Dear Miriam,

The highest dew point at which hydrogen can still reduce the oxide on a pad follows from two equilibria at two temperatures: the oxide equilibrium at the pad temperature $T$, and the condensation of water at the mirror of the hygrometer. The result derived below is
\begin{equation}
T_d^{*}=\left[\frac{1}{T_b}+\frac{R}{L}\,\ln\!\left(1+\frac{1}{f}\,e^{\Delta G^\circ(T)/RT}\right)\right]^{-1},
\label{result}
\end{equation}
and reduction requires a dew point $T_d<T_d^{*}$. Here $f$ is the hydrogen fraction of the dried gas, $\Delta G^\circ$ the standard Gibbs energy of the reduction per mole of H$_2$, $L$ the molar enthalpy of vaporisation of water, and $T_b$ the temperature at which water boils under the total pressure $P$ of the furnace. All temperatures in the formulas are absolute.

\paragraph{Premises and conventions.}
\begin{enumerate}
\item The one reaction considered is
\begin{equation}
\frac{1}{y}\,\mathrm{M}_x\mathrm{O}_y+\mathrm{H_2}\;\rightarrow\;\frac{x}{y}\,\mathrm{M}+\mathrm{H_2O(g)} .
\label{reaction}
\end{equation}
Oxide and metal are both present as pure condensed phases, and surface energies are left out.
\item The gas is an ideal mixture of H$_2$, H$_2$O and an inert gas.
\item Temperature $T$ and total pressure $P$ at the pad are constant, and the only work is that of volume change against $P$.
\item The standard pressure is chosen equal to $P$. The condensed phases are then in their standard states, and a gas of partial pressure $p_i$ has the chemical potential
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{P}.
\label{mu}
\end{equation}
\item The hydrogen fraction refers to the gas after removal of its water, so that $p_{\rm H}=f\,(P-p_w)$ with $0<f\le 1$. The subscripts H and $w$ stand for H$_2$ and H$_2$O.
\item The dew point is read on the same gas that touches the pad, at the same total pressure $P$. The condensate is pure liquid water, and $L>0$ is constant between $T_d$ and $T_b$.
\end{enumerate}

\paragraph{The Gibbs energy along the reaction.}
Consider a parcel of gas together with the oxide and metal that it touches. This is a closed system. Let $\xi$ be the amount of H$_2$ consumed, and let $n_{\rm H}$, $n_w$ and $n_I$ be the initial amounts of hydrogen, steam and inert gas. By reaction (\ref{reaction}) the oxide loses $\xi/y$, the metal gains $x\xi/y$, the hydrogen falls to $n_{\rm H}-\xi$ and the steam rises to $n_w+\xi$. One mole of gas replaces another, so the total amount of gas, $n=n_{\rm H}+n_w+n_I$, does not change.

In an ideal mixture $p_i/P$ equals the mole fraction. With equation (\ref{mu}) the Gibbs energy is, up to a constant,
\begin{eqnarray}
G(\xi)&=&\frac{\xi}{y}\left(x\,\mu_{\rm M}^\circ-\mu_{\rm ox}^\circ\right)
+(n_{\rm H}-\xi)\left[\mu_{\rm H}^\circ+RT\ln\frac{n_{\rm H}-\xi}{n}\right]\nonumber\\
&&+\,(n_w+\xi)\left[\mu_w^\circ+RT\ln\frac{n_w+\xi}{n}\right].
\label{G}
\end{eqnarray}
The inert gas contributes to the constant, because both its amount and its mole fraction stay fixed.

Now differentiate. Each logarithm contributes in two ways: through its prefactor and through its argument. The arguments give $-RT$ from hydrogen and $+RT$ from steam, and these cancel. What remains is
\begin{equation}
\frac{dG}{d\xi}=\Delta G^\circ(T)+RT\ln\frac{n_w+\xi}{n_{\rm H}-\xi},
\label{slope}
\end{equation}
with
\begin{equation}
\Delta G^\circ=\frac{x}{y}\,\mu_{\rm M}^\circ+\mu_w^\circ-\frac{1}{y}\,\mu_{\rm ox}^\circ-\mu_{\rm H}^\circ .
\label{dG0}
\end{equation}
The ratio in the logarithm is $p_w/p_{\rm H}$ at the stage reached. The stoichiometric numbers $x$ and $y$ survive in $\Delta G^\circ$ but not in the gas ratio, because the reaction is written for one mole of H$_2$.

A second differentiation gives
\begin{equation}
\frac{d^2G}{d\xi^2}=RT\left(\frac{1}{n_w+\xi}+\frac{1}{n_{\rm H}-\xi}\right)>0 ,
\label{convex}
\end{equation}
so $G(\xi)$ is strictly convex.

\paragraph{The condition on the gas ratio.}
At constant $T$ and $P$, with no work other than that of volume change, the second law allows a closed system to change spontaneously only towards lower $G$. Define
\begin{equation}
r=\frac{p_w}{p_{\rm H}},\qquad K(T)=e^{-\Delta G^\circ(T)/RT},
\label{K}
\end{equation}
with $r$ taken in the gas as it arrives. Equation (\ref{slope}) at $\xi=0$ then reads $dG/d\xi=RT\ln(r/K)$.

If $r\ge K$, this initial slope is zero or positive. By convexity the slope is positive for every $\xi>0$, and every state with some oxide reduced has a higher $G$ than the initial one. Reduction is forbidden. If $r<K$, the initial slope is negative and states of lower $G$ lie ahead. Thermodynamics therefore permits reduction precisely when
\begin{equation}
\frac{p_w}{p_{\rm H}}<e^{-\Delta G^\circ(T)/RT}.
\label{criterion}
\end{equation}
For a completely dry gas $r=0$, and the condition is met.

If $r>K$, a step with $d\xi<0$ lowers $G$, and steam may oxidise the metal. The same line thus separates reduction of the oxide from oxidation of the bare pad.

The convex curve also tells you where a parcel stops. Setting the slope (\ref{slope}) to zero gives $n_w+\xi=K(n_{\rm H}-\xi)$, hence
\begin{equation}
\xi_e=\frac{K\,n_{\rm H}-n_w}{1+K},
\label{extent}
\end{equation}
provided the parcel meets enough oxide. This is positive under condition (\ref{criterion}). A reacting parcel approaches the limit from the dry side and does not cross it. Fresh gas with $r<K$ restores the driving force, so the condition on the arriving gas decides whether reduction can continue under flow.

\paragraph{From the ratio to the water content.}
Let $w=p_w/P$ be the mole fraction of water in the moist gas. Premise 5 gives $p_{\rm H}/P=f(1-w)$, so that
\begin{equation}
r=\frac{w}{f(1-w)},\qquad \frac{dr}{dw}=\frac{1}{f(1-w)^2}>0 .
\label{rw}
\end{equation}
Since $r$ increases with $w$, the condition $r<K$ is equivalent to an upper bound on $w$. Solving $w=fK(1-w)$ for the boundary value yields
\begin{equation}
w<w^{*}=\frac{fK}{1+fK}.
\label{wstar}
\end{equation}
The bound lies below 1 for any finite $K$.

The convention for $f$ matters here. If you quote the hydrogen fraction $h=p_{\rm H}/P$ of the moist gas instead, condition (\ref{criterion}) reads $w<hK$. The two statements agree at the boundary, because there $h=f(1-w^{*})=f/(1+fK)$ and hence $hK=w^{*}$.

\paragraph{From the water content to the dew point.}
Let $\theta$ be the temperature of the mirror and $s(\theta)=p_s(\theta)/P$ the water fraction at which vapour and liquid coexist there. Equal chemical potentials of liquid and vapour require
\begin{equation}
\frac{\mu_l(\theta)}{\theta}=\frac{\mu_w^\circ(\theta)}{\theta}+R\ln s(\theta).
\label{coexist}
\end{equation}
The liquid is under the total pressure $P$, which is constant. The Gibbs--Helmholtz relation $d(\mu/\theta)/d\theta=-H/\theta^2$, where $H$ is the molar enthalpy, therefore applies to the liquid and to the standard vapour alike. Differentiating equation (\ref{coexist}) gives
\begin{equation}
\frac{d\ln s}{d\theta}=\frac{H_w-H_l}{R\theta^2}=\frac{L}{R\theta^2}.
\label{clausius}
\end{equation}
No volume of the liquid has been dropped in this step, because $P$ does not vary along the curve.

At $\theta=T_b$ the vapour pressure equals $P$, so $s(T_b)=1$. Integration from $\theta$ to $T_b$ with constant $L$ gives
\begin{equation}
\ln s(\theta)=-\frac{L}{R}\left(\frac{1}{\theta}-\frac{1}{T_b}\right).
\label{sat}
\end{equation}
Cooling the gas at constant pressure leaves $w$ unchanged until the first liquid forms. The dew point is thus defined by $s(T_d)=w$. Because $L>0$, $s$ increases with temperature, and $w<w^{*}$ is equivalent to $T_d<T_d^{*}$ with $s(T_d^{*})=w^{*}$. Equation (\ref{sat}) then gives
\begin{equation}
\frac{1}{T_d^{*}}=\frac{1}{T_b}+\frac{R}{L}\ln\frac{1}{w^{*}},
\qquad \frac{1}{w^{*}}=1+\frac{1}{fK}.
\label{invert}
\end{equation}
Inserting $K$ from equation (\ref{K}) produces the result (\ref{result}). The pad temperature enters through $K$, while the mirror temperature enters through the vapour curve. The total pressure enters through $T_b$ and through the standard states, so a dew point limit must be quoted with $P$ as well as with $T$ and $f$.

\paragraph{How the limit moves.}
The Gibbs--Helmholtz relation for the reaction is $d\ln K/dT=\Delta H^\circ/RT^2$. From equation (\ref{invert}), a change of $\ln(fK)$ by $\delta$ changes $\ln(1/w^{*})$ by $-(1-w^{*})\,\delta$ to first order. Hence, at fixed $P$,
\begin{equation}
\frac{\partial T_d^{*}}{\partial T}=\left(\frac{T_d^{*}}{T}\right)^{2}\frac{\Delta H^\circ}{L}\,(1-w^{*}),
\qquad
\frac{\partial T_d^{*}}{\partial\ln f}=\frac{R\,T_d^{*2}}{L}\,(1-w^{*}).
\label{moves}
\end{equation}
More hydrogen raises the permitted dew point. A hotter pad raises it if the reduction is endothermic and lowers it if the reduction is exothermic.

\paragraph{NiO on your nickel pads.}
Here $x=y=1$, and the reaction is $\mathrm{NiO}+\mathrm{H_2}\rightarrow\mathrm{Ni}+\mathrm{H_2O}$. The pads are at 350\,$^\circ$C, which is $T=$ 623.15 K. The furnace runs at 1 atm with nitrogen as the inert gas and 5\,\% hydrogen in the dried gas.

For the reaction at this temperature I use the assumed model values $\Delta H^\circ=-2$ kJ/mol and $\Delta S^\circ=50$ J/(mol\,K). For water I use an assumed $L=41$ kJ/mol and an assumed boiling point of 100\,$^\circ$C at the furnace pressure. The numbers that follow are results of this model and not measured properties of nickel oxide.

The standard Gibbs energy is
\begin{equation}
\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ=-33.2\ \mathrm{kJ/mol},
\label{number}
\end{equation}
which gives $K=602$. The product $fK$ is 30.1, and equation (\ref{wstar}) gives $w^{*}=0.968$, or a water pressure of 98.1 kPa. The highest permitted dew point follows from equation (\ref{result}):
\begin{equation}
T_d^{*}=372.2\ \mathrm{K},\quad\mbox{that is}\quad 99.1\,^\circ\mathrm{C}.
\label{answer}
\end{equation}
This is 0.92 K below the boiling point.

The assumed reaction values can be varied to see what they do to the limit. If $\Delta G^\circ$ is raised by 10 kJ/mol with everything else unchanged, $T_d^{*}$ falls by 4.8 K.

Suppose now that your hygrometer reads 20\,$^\circ$C in this gas. Equation (\ref{sat}) gives $w=0.0272$, and equation (\ref{rw}) gives $r=0.558$. This is below $K$, so reduction is permitted, with an initial slope $dG/d\xi=-36.2$ kJ/mol. Solving $r<K$ for the hydrogen fraction instead,
\begin{equation}
f>\frac{w}{K(1-w)},
\label{fmin}
\end{equation}
shows that at this dew point the model needs more than 46.4 ppm of hydrogen in the dried gas.

The highest permitted dew point climbs with the hydrogen fraction and then levels off just below the boiling point, as you can see from $T_d^{*}$ plotted against $f$ on a logarithmic scale, for pads at 350\,$^\circ$C, a total pressure of 1 atm and the model values above. The curve crosses your reading of 20\,$^\circ$C at $f=$ 0.00464\,\%, and to the right of this crossing the reading lies below the limit, so reduction is permitted.

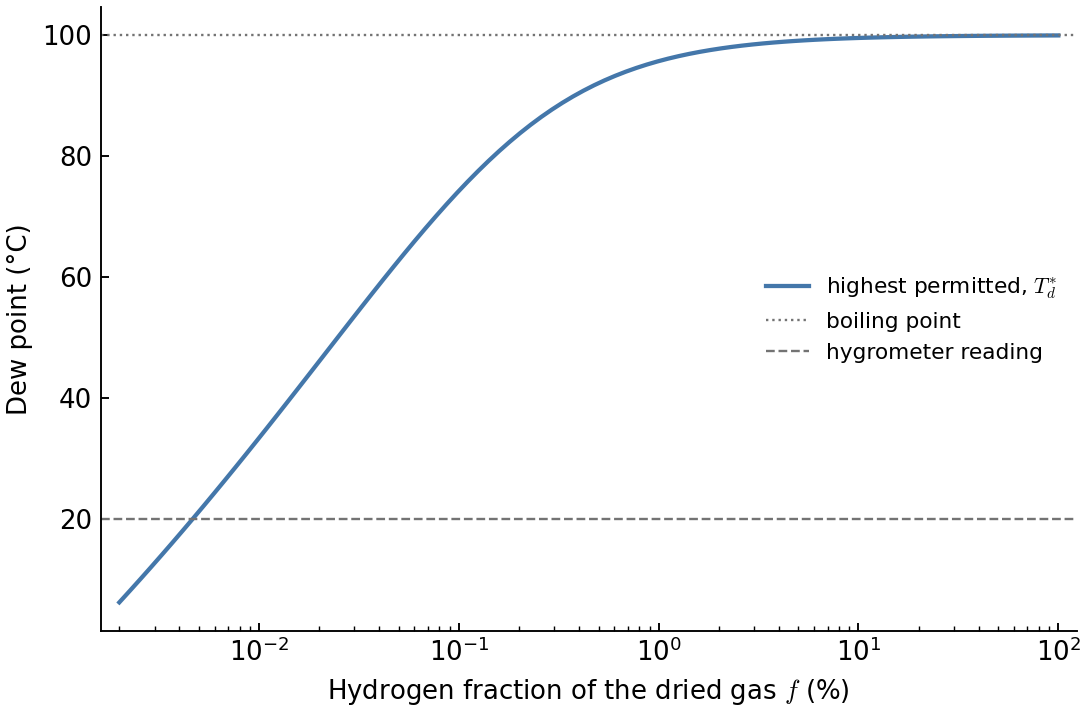

Yours,\\
Tomas